Appendix: Apparent transfer length of graphene pinned near neutrality beneath its contacts

Question

Two long metal contacts lie on one graphene sheet. Beneath the metal the graphene is pinned near neutrality, with sheet resistance R_k. Between the contacts a gate sets a larger carrier density, with sheet resistance R_s. The total resistance is plotted against contact spacing and extrapolated to zero. How do the apparent transfer length and the apparent contact resistivity respond when the gate, the interface, the pinning or the contact length is changed, one at a time?

Premises and conventions

Transport is linear and one-dimensional, and the metal is an equipotential. The interface has a uniform specific contact resistivity ρ_c, and the boundary between pinned and gated graphene adds no resistance. Both contacts are identical. W is the contact width, d the spacing and L the contact length along the current.

Result

Let x run from the contact edge into the contact. V(x) is the sheet potential relative to the metal, and i(x) is the sheet current per width towards positive x. Ohm's law and current conservation give

dV/dx = −R_k i,  di/dx = −V/ρ_c.

Hence d²V/dx² = V/L_T², with the true transfer length L_T = √(ρ_c/R_k). No sheet current passes the far end, so i(L) = 0 and

V(x) = V(0) cosh[(L − x)/L_T] / cosh(L/L_T).

The contact resistance times width is therefore

r = V(0)/i(0) = R_k L_T coth(L/L_T).

For a long contact, L/L_T → ∞, this becomes r = R_k L_T = √(ρ_c R_k). The total resistance R_tot obeys

W R_tot = R_s d + 2r.

Its extrapolation to zero meets the spacing axis at d₀ = −2r/R_s. Define the apparent transfer length as L_x = |d₀|/2 and the apparent resistivity as ρ_x = R_s L_x². These definitions yield the true values for long contacts if R_k = R_s. In general they give

L_x = r/R_s,  ρ_x = r²/R_s,

and for long contacts

L_x = L_T R_k/R_s,  ρ_x = ρ_c R_k/R_s.

The resistance intercept 2r depends on the graphene beneath the metal, while the slope R_s depends on the graphene between the contacts. Each prediction below follows from asking which of the two changes.

Reference state

The model takes the sheet resistance as R = 1/[e μ √(n₀² + n²)], where e is the elementary charge, n the net carrier density and n₀ a residual density. The assumed mobility is μ = 5000 cm²/(V s) in both regions, and the assumed residual density is n₀ = 5 × 10¹¹ cm⁻². The net density is assumed to be n_k = 10¹¹ cm⁻² beneath the metal and is set to n_s = 2 × 10¹² cm⁻² in the channel, with the same carrier sign. The assumed contact resistivity is ρ_c = 2 × 10⁻⁶ Ω cm².

These inputs give R_k = 2450 Ω and R_s = 606 Ω, a ratio of 4.04. The true transfer length is 286 nm, but the extrapolation returns L_x = 1160 nm. The apparent resistivity is ρ_x = 8.09 × 10⁻⁶ Ω cm². All these values, and those below, belong to the model.

Change 1: the gate doubles the channel density

Reasoning. The pinned graphene and the interface stay as they were, so r is fixed. R_s falls, the line becomes less steep, and it meets the spacing axis further from the origin. Both L_x and ρ_x must rise, by the same factor, because both vary as 1/R_s at fixed r. The factor is below 2, since the residual density does not double with n_s.

Calculation. The factor is √[(n₀² + 4n_s²)/(n₀² + n_s²)] = 1.96. L_x rises to 2260 nm and ρ_x to 1.58 × 10⁻⁵ Ω cm². L_T and ρ_c have not changed: the apparent response of the interface to the gate comes entirely from the channel.

Change 2: the contact resistivity is quadrupled

Reasoning. The slope is fixed. Current now enters the metal over a longer distance, so r rises. Since r varies as √ρ_c, it doubles. L_x must double and ρ_x must quadruple.

Calculation. L_T rises to 572 nm, L_x to 2310 nm and ρ_x to 3.23 × 10⁻⁵ Ω cm². The ratio ρ_x/ρ_c remains R_k/R_s: the apparent resistivity follows the true one in proportion, with the wrong prefactor.

Change 3: the pinning moves to the channel density

Let the metal dope the graphene beneath it to n_k = n_s, with ρ_c held fixed.

Reasoning. R_k falls to R_s. The sheet beneath the metal conducts better, so current travels further before it enters the metal, and L_T rises. Yet r = √(ρ_c R_k) falls, and with an unchanged slope L_x falls too. The true and apparent lengths move in opposite directions until they meet.

Calculation. L_T is multiplied by √(R_k/R_s) = 2.01, with R_k and R_s taken in the reference state, and L_x is divided by the same factor. Both become 575 nm. The apparent resistivity falls to the true value, 2 × 10⁻⁶ Ω cm².

Change 4: the gate brings the channel to the pinned density

Let n_s fall to n_k instead.

Reasoning. The two sheets again match, so the apparent values must again be true. This time the graphene beneath the metal is untouched, so L_T and r stay fixed. The steeper line alone brings L_x down to L_T.

Calculation. L_x falls by the full factor R_k/R_s = 4.04, to 286 nm, and ρ_x falls by the same factor to ρ_c. Changes 3 and 4 both remove the error in ρ_x, but they end at different transfer lengths because R_k differs.

Change 5: both contacts are shortened to L = L_T

Reasoning. Less interface is available, so r rises while the slope stays fixed. L_x must rise although L_T is unchanged. Because ρ_x varies as r², it rises by the square of the factor for L_x.

Calculation. The long-contact value of r is multiplied by coth 1 = 1.31. L_x becomes 1520 nm. The apparent resistivity is multiplied by coth² 1 = 1.72 and becomes 1.39 × 10⁻⁵ Ω cm². The errors from the unequal sheets and from the short contact multiply:

ρ_x/ρ_c = (R_k/R_s) coth²(L/L_T).

Summary of the responses

State | L_T (nm) | L_x (nm) | ρ_x/ρ_c
Reference | 286 | 1160 | 4.04
1. Channel density doubled | 286 | 2260 | 7.91
2. ρ_c quadrupled | 572 | 2310 | 4.04
3. Pinning moved to n_s | 575 | 575 | 1
4. Channel brought to n_k | 286 | 286 | 1
5. Contacts shortened to L_T | 286 | 1520 | 6.97

What the line determines

Changes 1 and 2 both raise ρ_x, but the resistance intercept separates them: 2r is constant in the first and doubles in the second. The intercept cannot separate a fourfold rise of ρ_c from a fourfold rise of R_k, because for long contacts r² = ρ_c R_k. The line thus yields R_s and the product ρ_c R_k. A separate value of R_k completes the determination through ρ_c = r²/R_k and L_T = r/R_k.

The plot below shows W R_tot against d for long contacts, extrapolated to negative spacing, in the reference state and after changes 1, 2 and 3, with μ = 5000 cm²/(V s), n₀ = 5 × 10¹¹ cm⁻² and all other inputs kept at their reference values. Changes 1 and 2 carry the zero crossing to nearly the same spacing, −4520 nm and −4620 nm, but the first tilts the line about its unchanged resistance intercept while the second shifts it upwards. Change 3 shifts the line downwards at the same slope, which brings the crossing closer to the origin.

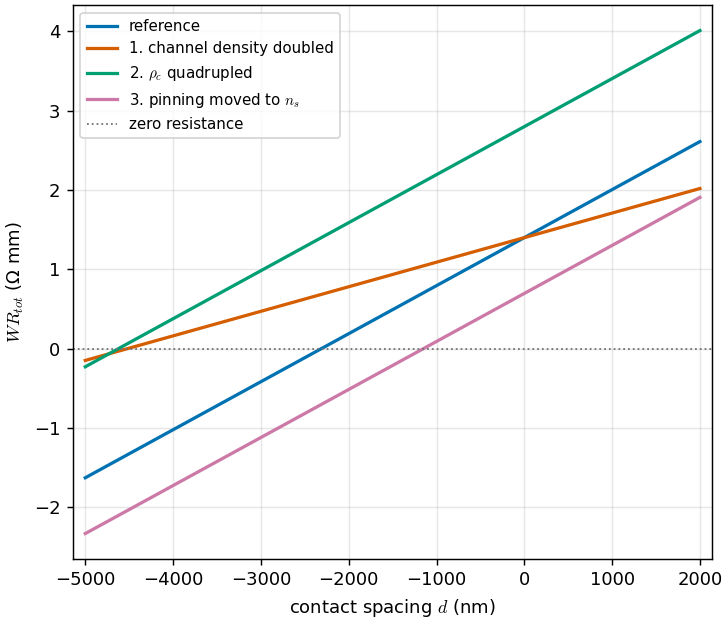

